APPENDIX: LIMITS AND SCALING OF FINITE-SPOT SMOOTHING

Model and conventions

The thickness of a patterned oxide film is written as a fixed pattern map plus a random residual z(r), where r is a position in the wafer plane. The residual has zero mean and the stationary, isotropic covariance

C(h) = σ² exp(−h²/(2l²)),

where h is the distance between two points, σ² the point variance and l the correlation length. The ellipsometer is modelled as a linear, noise-free instrument that returns the thickness averaged with the weight

w(r) = exp(−r²/(2s²))/(2πs²).

The weight integrates to one over the plane, and s is its standard deviation along each axis. Because the average is linear, the pattern map adds a fixed offset to each reading and leaves the covariance of the readings unchanged.

The covariance of two readings whose spot centres are separated by the vector h is the convolution of C with the autocorrelation K of the weight. K is the density of the difference between two independent positions drawn from w, so its variance per axis is 2s²:

K(q) = exp(−q²/(4s²))/(4πs²).

C is 2πσ²l² times a normalised Gaussian of variance l² per axis. Convolution of normalised Gaussians adds their variances, which gives

Cₛ(h) = 2πσ²l² · exp(−h²/(2(l² + 2s²)))/(2π(l² + 2s²)).

The readings therefore have a Gaussian covariance with variance V and correlation length L:

V = σ²l²/(l² + 2s²),  L = √(l² + 2s²).

Dimensional analysis

Thickness and lateral distance may be given independent units, since multiplying z by a constant multiplies each reading by the same constant. Then σ carries the thickness unit, while l, s and h carry the lateral unit. It follows that V/σ² and L/l can depend on s/l alone. The convenient form of this group is

x = 2s²/l²,

with which

V = σ²/(1 + x),  L = l√(1 + x).

The two functions are tied together. A normalised weight preserves the integral of the covariance over the plane, which is 2πσ²l² before smoothing and 2πVL² after it. Hence VL² = σ²l² for every x. If L grows in proportion to s, V must fall as 1/s².

The amplitude σ has no crossover: V is proportional to σ² at every x, and L does not contain σ.

Small spot or long correlation length: x ≪ 1

Expansion in x gives

V = σ²(1 − x + …) = σ²(1 − 2s²/l² + …),
L = l(1 + x/2 + …) = l + s²/l + … .

The relative loss of variance is, to this order, twice the relative gain in length. Dividing the truncated variance σ²(1 − x) by the full one gives (1 − x)(1 + x) = 1 − x², so the truncated form is low by the fraction x².

Large spot or short correlation length: x ≫ 1

Expansion in 1/x gives

V = (σ²/x)(1 − 1/x + …) = (σ²l²/(2s²))(1 − l²/(2s²) + …),
L = l√x(1 + 1/(2x) + …) = √2 s(1 + l²/(4s²) + …).

The length of the readings tends to √2 s, a property of the spot. The two-term variance is now low by the fraction 1/x², by the same division as before.

Two ways of letting l go to zero at fixed s must be distinguished. At fixed σ², V vanishes as l². At fixed σ²l², V tends to the finite value σ²l²/(2s²).

Where the crossovers lie

The leading forms of the variance, σ² and σ²/x, meet at x = 1. Those of the length, l and l√x, meet at the same point. The common crossover is

s = l/√2, or l = √2 s,

where V = σ²/2 and L = √2 l.

The full variance ratio V/σ² = 1/(1 + x) is compared with its leading small-spot and large-spot forms, 1 and 1/x, as a function of x. The full curve approaches one form at each end and lies below both in between; where they meet, at x = 1, it has half their common value.

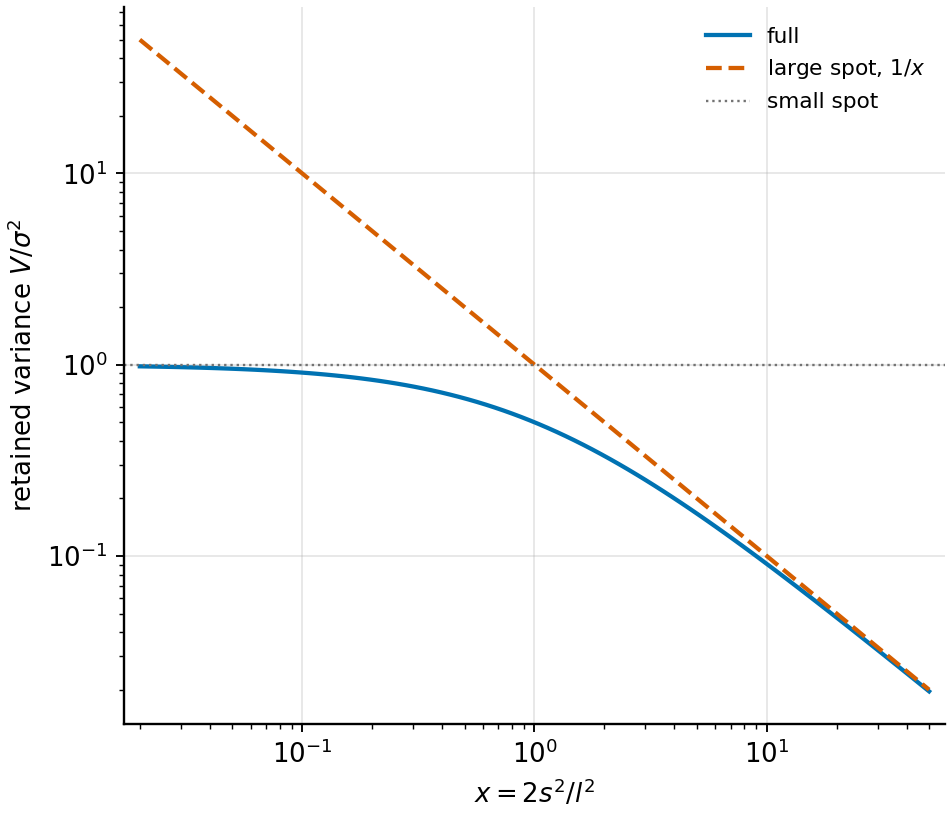

The width of the transition follows from the correlation length at which a fraction f of the variance is retained. Setting 1/(1 + x) = f gives x = (1 − f)/f and

l(f) = s√(2f/(1 − f)).

For f > 1/2, the ratio l(f)/l(1 − f) equals f/(1 − f), whatever the spot size.

Small and large separations

The ratio of the smoothed to the original covariance is

Cₛ(h)/C(h) = exp(h²s²/(l²L²))/(1 + x).

It rises steadily with h from 1/(1 + x), so it passes through one at a single separation h₁:

h₁² = 2l²(1 + 1/x) ln(1 + x).

Smoothing lowers the covariance for h < h₁ and raises it for h > h₁. The limits of h₁ are

x ≪ 1: h₁² = 2l²(1 + x/2 + …),
x ≫ 1: h₁² = 2l²[ln x + (1 + ln x)/x + …].

The leading forms meet at ln x = 1, that is, at s = l√(e/2). This crossover lies at a larger spot than that of V and L, because e > 1.

Numbers for the oxide film

The spot size of 25 µm is taken as the diameter at which the weight has fallen to e⁻² of its peak. That radius is 2s, so s is a quarter of the diameter, or 6.25 µm. The crossover then lies at l = 8.84 µm. If the same 25 µm were the full width at half maximum, s would be 10.6 µm and the crossover would move to 15.0 µm. The convention for the spot size therefore has to accompany its value.

With the first convention, a fraction 0.9 of the variance is retained at l = 26.5 µm, and a fraction 0.1 at l = 2.95 µm.

The table uses an assumed point standard deviation σ = 1 nm and three assumed correlation lengths. Its entries describe this model film.

l (µm) | x | V/σ² | √V (nm) | L (µm) | h₁ (µm)
2 | 19.5 | 0.0487 | 0.221 | 9.06 | 5.04
10 | 0.781 | 0.561 | 0.749 | 13.3 | 16.2
50 | 0.0312 | 0.970 | 0.985 | 50.8 | 71.3

In the first row the two-term large-spot variance is low by 0.262 percent. In the last row the two-term small-spot variance is low by 0.0977 percent. The middle row lies between the regimes: the small-spot form is low by 61.0 percent and the large-spot form by 164 percent. A shortfall above one hundred percent means that the truncated variance is negative, so the full expression is needed there.

Recovering the film parameters

Solving for the film parameters gives

l = √(L² − 2s²),  σ² = VL²/(L² − 2s²),

which requires L > √2 s. For a small relative error δ in L, with s and V held fixed, differentiation gives

relative error in l: (1 + x)δ,
relative error in σ²: −2xδ.

For x ≪ 1 the error in L passes to l with a factor close to one, and its effect on σ² vanishes in proportion to x. For x ≫ 1 both errors grow in proportion to s²/l². The factors 1 + x and 2x are 20.5 and 39.1 for the first film in the table, and 1.03 and 0.0625 for the last. The two error factors are equal in magnitude at x = 1, the crossover found for V and L.